\section*{Miller plateau voltage and gate-limited voltage slew}

\subsection*{Statement}

A transistor with a square-law channel switches a constant load current $I$ that is clamped by a diode to the supply voltage $V_B$. Its gate is driven through a resistance $R$ by a voltage step to $V_{dr}$. Under premises 1 to 5 below, the gate voltage rests at the plateau value
\begin{equation}
V_P = V_{th} + U, \qquad U=\sqrt{\frac{2I}{K}},
\label{eq:plateau}
\end{equation}
while the drain voltage $v_d$ falls from $V_B$ to $U$. During this fall
\begin{equation}
-\frac{dv_d}{dt} = \frac{V_{dr}-V_P}{R\,C_{gd}(v_d-V_P)},
\label{eq:slew}
\end{equation}
and the plateau lasts
\begin{equation}
t_P = \frac{R\,Q_{gd}}{V_{dr}-V_P}, \qquad
Q_{gd}=\int_{-V_{th}}^{V_B-V_P} C_{gd}(x)\,dx .
\label{eq:duration}
\end{equation}
The channel dissipates in this interval the energy
\begin{equation}
E_P = \frac{I R}{V_{dr}-V_P}\int_{U}^{V_B} v\,C_{gd}(v-V_P)\,dv .
\label{eq:energy}
\end{equation}
At turn-off, with the driver stepped to $V_{off}<V_P$, the drain rises from $U$ to $V_B$ at the rate $(V_P-V_{off})/(R\,C_{gd})$, and the rise lasts $RQ_{gd}/(V_P-V_{off})$.

\subsection*{Conventions and premises}

The source terminal is at zero potential. The gate and drain potentials are $v_g$ and $v_d$, and $x=v_d-v_g$ is the drain-to-gate voltage. A dot denotes a time derivative. The resistance $R$ is the total resistance between the ideal driver voltage and the gate.

\begin{enumerate}
\item \textbf{Channel.} For $v_g\ge V_{th}$ and $v_d\ge v_g-V_{th}$ (saturation) the channel current is
\begin{equation}
i_{ch}=\frac{K}{2}(v_g-V_{th})^2 .
\label{eq:channel}
\end{equation}
Below threshold it is zero. The plateau interval ends at turn-on when $v_d$ has fallen to $v_g-V_{th}$.
\item \textbf{Load.} A constant current $I>0$ enters the drain node. An ideal diode leads from the drain to the constant supply voltage $V_B>U$. It carries a current $i_F\ge 0$ when $v_d=V_B$ and blocks when $v_d<V_B$. It has no forward drop and no stored minority charge.
\item \textbf{Drive.} The driver voltage is constant after its step, with $V_{dr}>V_P$ at turn-on. The connections have no inductance.
\item \textbf{Capacitances.} The gate--source capacitance $C_{gs}$ is a positive constant. The gate--drain capacitance $C_{gd}(x)$ is positive and depends on $x$. Each carries the current of its capacitance times the rate of change of its voltage.
\item \textbf{Drain balance.} Capacitive currents are left out of the current balance at the drain node, but kept at the gate node.
\end{enumerate}

Premise 5 is removed after the proof, and bounds then replace the equalities for the gate voltage and the duration.

\subsection*{Proof}

\paragraph{Gate voltage.} By premise 5 the drain node obeys
\begin{equation}
I=i_{ch}+i_F .
\label{eq:drain0}
\end{equation}
The gate node obeys
\begin{equation}
\frac{V_{dr}-v_g}{R}=C_{gs}\dot v_g+C_{gd}(\dot v_g-\dot v_d).
\label{eq:gate}
\end{equation}
As long as $v_g<V_P$, equation~\eqref{eq:channel} gives $i_{ch}<I$. Then $i_F>0$ by \eqref{eq:drain0}, so the diode conducts and $v_d=V_B$. With $\dot v_d=0$, equation~\eqref{eq:gate} becomes
\begin{equation}
(C_{gs}+C_{gd})\,\dot v_g=\frac{V_{dr}-v_g}{R}>0,
\end{equation}
and the gate rises until it reaches $V_P$.

In saturation it cannot rise further: $v_g>V_P$ would mean $i_{ch}>I$, and \eqref{eq:drain0} would then demand $i_F<0$. It cannot fall back either, because $v_g<V_P$ brings back the conducting diode and a positive $\dot v_g$. Hence $v_g=V_P$ for as long as the channel stays in saturation. Setting $i_{ch}=I$ in \eqref{eq:channel} and taking the root with $v_g>V_{th}$ gives \eqref{eq:plateau}.

\paragraph{Slew.} On the plateau $\dot v_g=0$. The gate--source capacitance takes no current, and \eqref{eq:gate} reduces to
\begin{equation}
\frac{V_{dr}-V_P}{R}=-C_{gd}(v_d-V_P)\,\dot v_d .
\label{eq:gateplateau}
\end{equation}
Division by $C_{gd}$ gives \eqref{eq:slew}. The left side is a constant gate current, so the slew varies inversely with $C_{gd}$ along the fall.

\paragraph{Duration.} The fall begins at $v_d=V_B$, where $x=V_B-V_P$. It ends at $v_d=V_P-V_{th}=U$, where $x=-V_{th}$. Integrating \eqref{eq:gateplateau} over this interval gives
\begin{equation}
\frac{V_{dr}-V_P}{R}\,t_P=\int_{U}^{V_B}C_{gd}(v-V_P)\,dv
=\int_{-V_{th}}^{V_B-V_P}C_{gd}(x)\,dx=Q_{gd},
\end{equation}
which is \eqref{eq:duration}.

\paragraph{Energy.} The channel carries $I$ during the fall, so $E_P=I\int v_d\,dt$. Equation~\eqref{eq:slew} supplies $dt=-R\,C_{gd}\,dv_d/(V_{dr}-V_P)$, and reversing the limits gives \eqref{eq:energy}. For a constant $C_{gd}$ the integral is $C_{gd}(V_B^2-U^2)/2$, while $Q_{gd}=C_{gd}(V_B-U)$. In that case
\begin{equation}
E_P=\tfrac12\, I\,(V_B+U)\,t_P .
\end{equation}

\paragraph{Turn-off.} When the channel enters saturation at $v_d=U<V_B$, the diode blocks. Then $i_{ch}=I$ and $v_g=V_P$. Replacing $V_{dr}$ by $V_{off}$ in \eqref{eq:gate}, with $\dot v_g=0$, gives $C_{gd}\dot v_d=(V_P-V_{off})/R$. Integration from $v_d=U$ to $v_d=V_B$ covers the same charge $Q_{gd}$. $\square$

\subsection*{Bounds with the capacitive drain currents included}

Premise 5 is now dropped for the turn-on. Let $C_{ds}\ge0$ be the sum of the drain--source capacitance and the diode capacitance. The latter belongs in the sum because its far terminal is at a constant potential. Let $r$ be a constant with $C_{ds}\le r\,C_{gd}$ throughout the interval. Define $V_*$ as the root between $V_P$ and $V_{dr}$ of
\begin{equation}
\frac K2(V_*-V_{th})^2-I=(1+r)\frac{V_{dr}-V_*}{R}.
\label{eq:vstar}
\end{equation}
This root exists and is unique there: the left side rises from zero at $V_P$, while the right side falls from a positive value to zero at $V_{dr}$. With $a=(1+r)/R$, the quadratic formula gives
\begin{equation}
V_*=V_{th}+\frac{-a+\sqrt{a^2+2K\left[I+a(V_{dr}-V_{th})\right]}}{K}.
\label{eq:vstarclosed}
\end{equation}

\textbf{Claim.} Count time from the instant at which $v_g$ first reaches $V_P$, and let $t_1$ be the instant at which saturation ends. Then $V_P\le v_g\le V_*$ in between, and
\begin{equation}
\frac{R\,Q_{gd}}{V_{dr}-V_P}\;\le\; t_1\;\le\;
\frac{R\left[Q_{gd}+C_{gs}(V_*-V_P)\right]}{V_{dr}-V_*}.
\label{eq:bounds}
\end{equation}

\textbf{Proof.} Write $s=-\dot v_d$ and $i_g=(V_{dr}-v_g)/R$. The two node equations are
\begin{align}
i_g&=(C_{gs}+C_{gd})\dot v_g+C_{gd}\,s,\\
i_{ch}+i_F-I&=C_{gd}\,\dot v_g+(C_{gd}+C_{ds})\,s .
\end{align}
When the diode blocks, $i_F=0$, and eliminating $s$ gives
\begin{equation}
\left(C_{gs}+\frac{C_{gd}C_{ds}}{C_{gd}+C_{ds}}\right)\dot v_g
=i_g-\frac{C_{gd}}{C_{gd}+C_{ds}}\,(i_{ch}-I).
\label{eq:vgdot}
\end{equation}
When the diode conducts, $s=0$ and $\dot v_g=i_g/(C_{gs}+C_{gd})$. The condition $i_F\ge0$ then requires
\begin{equation}
i_{ch}-I\le \frac{C_{gd}}{C_{gs}+C_{gd}}\,i_g<i_g .
\label{eq:conducting}
\end{equation}

At $v_g=V_P$ the channel current equals $I$, and $\dot v_g>0$ in both cases. The gate therefore cannot drop below $V_P$.

For $V_*<v_g<V_{dr}$, definition~\eqref{eq:vstar} implies $i_{ch}-I>(1+r)i_g$. This contradicts \eqref{eq:conducting}, so the diode blocks. Since $C_{gd}/(C_{gd}+C_{ds})\ge 1/(1+r)$, the right side of \eqref{eq:vgdot} is negative. The gate therefore cannot climb above $V_*$.

For the time, integrate the gate current. The charge on $C_{gd}$ depends on $x$ alone, and $x$ runs from $V_B-V_P$ to $-V_{th}$, whatever the final gate voltage is. Therefore
\begin{equation}
\int_0^{t_1} i_g\,dt=Q_{gd}+C_{gs}\left[v_g(t_1)-V_P\right].
\end{equation}
The right side lies between $Q_{gd}$ and $Q_{gd}+C_{gs}(V_*-V_P)$, and $i_g$ lies between $(V_{dr}-V_*)/R$ and $(V_{dr}-V_P)/R$. This gives both parts of \eqref{eq:bounds}. The positive lower bound on $i_g$ also ensures that saturation ends after a finite time. $\square$

The width of the voltage band follows from \eqref{eq:vstar}. Its left side equals $\tfrac K2(V_*-V_P)(V_*-V_{th}+U)$, which exceeds $KU(V_*-V_P)$. Hence
\begin{equation}
0<V_*-V_P<\frac{(1+r)(V_{dr}-V_P)}{R\,g_m},\qquad g_m=KU=\sqrt{2KI}.
\label{eq:gap}
\end{equation}
With all other quantities fixed, $V_*\to V_P$ as $R\to\infty$. The ratio of the two bounds in \eqref{eq:bounds} then tends to one, so $t_1/t_P\to1$.

\subsection*{Gate--drain charge of a depleted drift region}

For a vertical FinFET, take the gate area $A$ between the fins as a plane plate. It faces an $n$-type drift region across an insulator of capacitance $c_i$ per area. The donors have uniform density $N$ and are fully ionised. A layer of width $w$ under the insulator is free of mobile carriers, and the rest of the drift region is neutral and at the drain potential. Let $\varepsilon$ be the permittivity along the drift axis, and $V_{FB}$ the gate potential relative to the drift region at which the semiconductor is free of field. The voltage that depletes the layer is $\varphi=V_{FB}+x$. The premise $V_{FB}>V_{th}$ keeps $\varphi$ positive down to the end of the plateau, where $x=-V_{th}$.

At depth $z$ the field in the layer has magnitude $qN(w-z)/\varepsilon$, and its integral over the layer is $qNw^2/(2\varepsilon)$. The insulator carries the voltage $qNw/c_i$. Thus
\begin{equation}
\varphi=\frac{qNw}{c_i}+\frac{qNw^2}{2\varepsilon}.
\end{equation}
With $\ell=\varepsilon/c_i$, the positive root is
\begin{equation}
w(\varphi)=\sqrt{\ell^2+\frac{2\varepsilon\varphi}{qN}}-\ell .
\label{eq:width}
\end{equation}
The charge is $qNAw$, and its derivative with respect to $\varphi$ is the capacitance
\begin{equation}
C_{gd}=\frac{\varepsilon A}{w+\ell}.
\label{eq:cgd}
\end{equation}
Let $w_B=w(V_{FB}+V_B-V_P)$ and $w_E=w(V_{FB}-V_{th})$ be the widths at the start and end of the drain fall. Then
\begin{equation}
Q_{gd}=qNA\,(w_B-w_E).
\label{eq:qgd}
\end{equation}
In \eqref{eq:energy}, the substitutions $v=V_P-V_{FB}+\varphi$ and $C_{gd}\,dv=qNA\,dw$ give
\begin{multline}
E_P=\frac{IR\,qNA}{V_{dr}-V_P}\Bigl[(V_P-V_{FB})(w_B-w_E)\\
+\frac{qN}{2c_i}(w_B^2-w_E^2)+\frac{qN}{6\varepsilon}(w_B^3-w_E^3)\Bigr].
\label{eq:energyclosed}
\end{multline}

\subsection*{Illustration: enhancement-mode Ga$_2$O$_3$ FinFET at 5 A}

A model FinFET of monoclinic Ga$_2$O$_3$ has its drift axis along $a^*$, the normal of the (100) planes. The static dielectric constant along $a^*$ is 10.2 at room temperature (compiled value, Gopalan 2020), and $\varepsilon$ is this number times the vacuum permittivity. The supply is 600 V, the driver steps to 10 V, and the gate resistance is 100 $\Omega$.

The remaining parameters are assumed:
\begin{itemize}
\item channel: $V_{th}=$ 1.2 V and $K=$ 2.5 A/V$^2$;
\item drift region: donor density 10¹⁶ cm$^{-3}$ and thickness 12 $\mu$m;
\item gate plate: $A=$ 0.5 mm$^2$, $c_i=$ 200 nF/cm$^2$ and $V_{FB}=$ 1.5 V;
\item for the bounds: $C_{gs}=$ 1 nF and $r=$ 10.
\end{itemize}
The results below are therefore those of the model.

\paragraph{Plateau.} The overdrive is $U=$ 2 V, and \eqref{eq:plateau} gives $V_P=$ 3.20 V. The gate current on the plateau is $(V_{dr}-V_P)/R=$ 68 mA.

\paragraph{Charge and duration.} Equation~\eqref{eq:width} gives a depleted width of 8.17 $\mu$m at the start of the fall, which is less than the drift thickness, and 0.144 $\mu$m at its end. From \eqref{eq:qgd}, $Q_{gd}=$ 6.43 nC, and \eqref{eq:duration} gives $t_P=$ 94.5 ns.

\paragraph{Slew.} Equations~\eqref{eq:slew} and \eqref{eq:cgd} give the following values.
\begin{center}
\begin{tabular}{lcc}
Drain voltage & $C_{gd}$ (pF) & $-dv_d/dt$ (V/ns)\\
\hline
$V_B$, start & 5.50 & 12.4\\
$U$, end & 238 & 0.285
\end{tabular}
\end{center}
The mean slew $(V_B-U)/t_P$ is 6.33 V/ns. The drain thus falls fastest at the start, where the depleted layer is widest.

\paragraph{Energy.} Equation~\eqref{eq:energyclosed} gives $E_P=$ 97.3 $\mu$J per turn-on. This is less than the 142 $\mu$J of a fall of the same duration at constant slew.

The step $E_P=I\int v_d\,dt$ makes the energy proportional to the area under the drain voltage, which is plotted against time for the plateau at $I=$ 5 A, $V_B=$ 600 V, $V_{dr}=$ 10 V and $R=$ 100 $\Omega$. Between the common end points, the curve for the depleted drift region lies below the straight line of constant slew, so it encloses the smaller area.

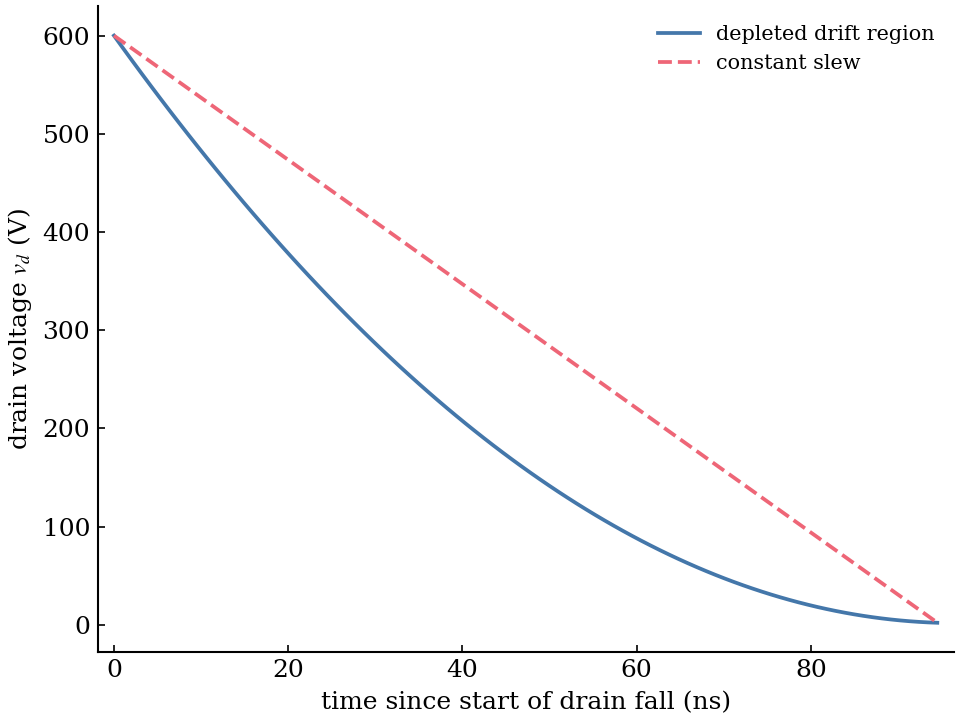

\paragraph{Bounds.} With the capacitive drain currents included, \eqref{eq:vstarclosed} gives $V_*=$ 3.34 V. The gate voltage then stays between 3.20 V and 3.34 V, and by \eqref{eq:bounds} the interval lasts between 94.5 ns and 98.7 ns.